## Capture that slows as the traps fill

A gallium nitride transistor in a converter fills its traps while it blocks and empties them while it conducts. Let $f$ be the filled fraction of a set of identical traps, $t_\text{off}$ and $t_\text{on}$ the blocking and conducting times in each period, and $\tau_c$ and $\tau_e$ the capture and emission times. Emission is neglected during blocking, capture is neglected during conduction, and the switching transitions take no time. With

$$x=\frac{t_\text{off}}{\tau_c},\qquad y=\frac{t_\text{on}}{\tau_e},\qquad a=e^{-x},\qquad b=e^{-y},$$

the occupancy at turn-on settles to

$$F=\frac{1-a}{1-ab}.\tag{1}$$

The assumption examined here is that $\tau_c$ is a constant, the same for empty and for nearly full traps.

### Where the constant capture time enters

During conduction $df/dt=-f/\tau_e$, so a turn-on occupancy $f$ has fallen to $bf$ when blocking begins. During blocking

$$\frac{df}{dt}=\frac{1-f}{\tau_c}.$$

If $\tau_c$ is constant, this equation is linear, and the empty fraction $1-f$ shrinks by the factor $a$ whatever its starting value. The next turn-on occupancy is therefore $1-a(1-bf)$. Setting it equal to $f$ gives equation (1). The constant capture time is thus used in one step: it makes the factor $a$ independent of the occupancy.

Now let electrons reach the traps over an energy barrier. The captured electrons carry negative charge, which raises the barrier for those that follow. With electrode potentials and all other charges fixed, Poisson's equation is linear, and the rise is proportional to the stored charge. Write it as $\Phi f$, where $\Phi$ is the rise for full traps. If the capture rate follows the Boltzmann factor of the barrier and its prefactor stays fixed, then

$$\tau_c(f)=\tau_c\,e^{\lambda f},\qquad \lambda=\frac{\Phi}{k_BT}\ge 0.\tag{2}$$

From here on, $\tau_c$ without an argument denotes the capture time of empty traps. The emission time remains constant, so that one assumption is dropped at a time.

### The periodic state with slowing capture

The filling equation becomes $\tau_c\,df/dt=g(f)$ with $g(f)=(1-f)e^{-\lambda f}$. Separating variables over one blocking interval, from $bf$ to $f$, gives the condition for a periodic state:

$$\int_{bf}^{f}\frac{e^{\lambda s}}{1-s}\,ds=x.\tag{3}$$

With $E_1(z)=\int_z^\infty e^{-t}\,dt/t$ and the substitution $u=1-s$, the condition for $\lambda>0$ reads

$$e^{\lambda}\left\{E_1[\lambda(1-f)]-E_1[\lambda(1-bf)]\right\}=x.\tag{4}$$

The device still settles to a single periodic state. To see this, let blocking begin at occupancy $u$ and end at $v$. Since $\int_u^v ds/g(s)=x$ is fixed, a small change of the start obeys $dv/g(v)=du/g(u)$. One full period, from turn-on to turn-on, starts blocking at $u=bf$, and so multiplies a small deviation by

$$\frac{dv}{df}=b\,\frac{g(v)}{g(bf)}.$$

Filling makes $v>bf$, and $g$ decreases with occupancy, so this factor lies between 0 and $b<1$. The map from one turn-on to the next is a contraction of the interval from 0 to 1 into itself. It has one fixed point, and every starting occupancy converges to it.

### The first correction

Expand the integrand of equation (3) to first order in $\lambda$. Because $s/(1-s)=1/(1-s)-1$,

$$(1+\lambda)\ln\frac{1-bf}{1-f}-\lambda(1-b)f=x.\tag{5}$$

At $\lambda=0$ this returns $f=F$. Now put $f=F+\lambda\delta$. The logarithm has the derivative

$$\frac{d}{df}\ln\frac{1-bf}{1-f}=\frac{1-b}{(1-f)(1-bf)},$$

and its value at $F$ is $x$. The terms of first order in $\lambda$ then give

$$\frac{1-b}{(1-F)(1-bF)}\,\delta+x-(1-b)F=0.$$

From equation (1), $1-F=a(1-b)/(1-ab)$ and $1-bF=(1-b)/(1-ab)$. Hence

$$\boxed{\delta=-\frac{a(1-b)}{(1-ab)^2}\left[x-\frac{(1-a)(1-b)}{1-ab}\right]}\tag{6}$$

The bracket equals $\int_{bF}^{F}s\,ds/(1-s)$, which is positive. Slowing capture therefore lowers the turn-on occupancy, to first order by $\lambda|\delta|$.

### Fast switching

Let $x$ and $y$ tend to zero at a fixed ratio. The interval of integration in equation (3) shrinks to the width $yf$, and the condition becomes a balance of capture and emission over one period:

$$x(1-f)e^{-\lambda f}=yf.\tag{7}$$

For $\lambda=0$ its solution is $F_0=x/(x+y)$, the fast-switching limit of equation (1). In logarithmic form, equation (7) is

$$\ln\frac{f}{1-f}+\lambda f=\ln\frac{x}{y}.$$

Differentiation with respect to $\lambda$ gives

$$\frac{df}{d\lambda}=-\frac{f^2(1-f)}{1+\lambda f(1-f)}.$$

A second differentiation, evaluated at $\lambda=0$, supplies the next term:

$$f=F_0-\lambda F_0^2(1-F_0)+\frac{\lambda^2}{2}F_0^3(1-F_0)(3-4F_0)+\dots\tag{8}$$

The first correction relative to $F_0$ is $-\lambda F_0(1-F_0)$. Its magnitude is at most $\lambda/4$, reached at half filling. It vanishes towards both ends for different reasons. Nearly empty traps have barely raised the barrier. Nearly full traps have a small empty fraction, and a modest change in that fraction restores the balance.

### Size in a converter

Take a switching frequency of 1 MHz and a duty of 20 percent, defined as the conducting fraction of the period. Then $t_\text{on}=$ 200 ns and $t_\text{off}=$ 800 ns. The trap model uses an assumed empty-trap capture time $\tau_c=$ 0.05 ms, an assumed emission time $\tau_e=$ 0.02 ms, an assumed temperature of 400 K and an assumed barrier rise $\Phi=$ 10 meV. All results below belong to this model.

These inputs give $x=$ 0.0160, $y=$ 0.0100 and $\lambda=$ 0.290. The steps are then:

1. Equation (1), with constant capture time, gives $F=$ 0.6185.
2. Equation (6) gives $\delta=$ -0.1464, so the first correction is $\lambda\delta=$ -0.0425.
3. The corrected occupancy is $F+\lambda\delta=$ 0.5760.
4. The root of equation (4), which keeps all orders in $\lambda$, is $f=$ 0.5781.

The first correction lowers the occupancy by 6.87 percent of its uncorrected value. For comparison, the fast-switching limit is $F_0=$ 0.6154. The finite period thus shifts the occupancy by 0.0031, which is smaller in magnitude than the shift from slowing capture. In this model, the constant capture time costs more accuracy than the replacement of equation (1) by its fast-switching limit.

The same calculation for three assumed barrier rises shows how the expansion behaves:

| $\Phi$ (meV) | $\lambda$ | $F+\lambda\delta$ | $f$ from equation (4) | Difference |
|---:|---:|---:|---:|---:|
| 5 | 0.145 | 0.5972 | 0.5977 | 5.18 × 10⁻⁴ |
| 10 | 0.290 | 0.5760 | 0.5781 | 0.00209 |
| 20 | 0.580 | 0.5335 | 0.5419 | 0.00837 |

The two successive doublings of $\Phi$ multiply the difference by 4.03 and 4.01. A purely quadratic remainder would give 4. The differences are positive, in accord with the second-order term of equation (8), which is positive for $F_0<3/4$. The first correction therefore somewhat overstates the reduction in these three cases.

The full root bends away above the straight line of the first correction as the barrier rise grows, while both stay below the constant-capture-time value. The curves show the turn-on occupancy against $\Phi$ from equation (4), from $F+\lambda\delta$ and from equation (1), with the switching frequency held at 1 MHz, the duty at 20 percent, $\tau_c$ at 0.05 ms, $\tau_e$ at 0.02 ms and the temperature at 400 K.

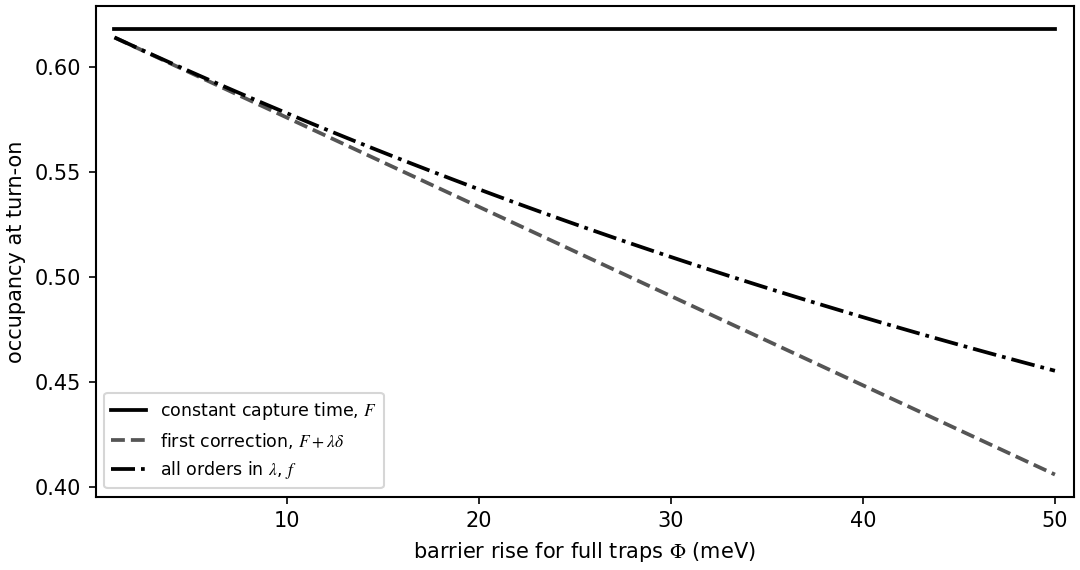

### Consequence for the on-resistance

Suppose that each trapped electron removes one electron from the channel beneath it, that the traps are spread evenly along a channel section, and that the mobility stays fixed. Let $\kappa$ be the ratio of the trap density per area to the channel electron density with empty traps. The resistance of the section, relative to its value with empty traps, is

$$r=\frac{1}{1-\kappa f},\qquad \Delta r=\frac{\kappa\lambda\delta}{(1-\kappa F)^2},\tag{9}$$

where $\Delta r$ is the first correction. For an assumed $\kappa=$ 0.25, constant capture time predicts $r=$ 1.1829 at turn-on. The first correction is $\Delta r=$ -0.0149, and the full root of equation (4) gives $r=$ 1.1689. Ignoring the slowing of capture overestimates the dynamic on-resistance of this model.

### The correction depends on the reference occupancy

The sign found above belongs to a capture time defined for empty traps. Suppose instead that the capture time $\tau_r$ is known at occupancy $f_r$, so that $\tau_c(f)=\tau_r e^{\lambda(f-f_r)}$. Let $F_r$ be the fast-switching occupancy calculated with the constant value $\tau_r$. The balance of capture and emission becomes

$$\ln\frac{f}{1-f}+\lambda(f-f_r)=\ln\frac{F_r}{1-F_r},$$

and its first-order solution is

$$f=F_r-\lambda F_r(1-F_r)(F_r-f_r).\tag{10}$$

For $f_r=0$ this is the first correction in equation (8). For $f_r>F_r$ the sign reverses: a capture time taken from fuller traps is too long for the operating state, and the constant-time formula then underestimates the occupancy. For $f_r=F_r$ the logarithmic equation is solved by $f=F_r$ at every $\lambda\ge0$. The fast-switching formula thus survives slowing capture if its capture time is the one that holds at the operating occupancy itself.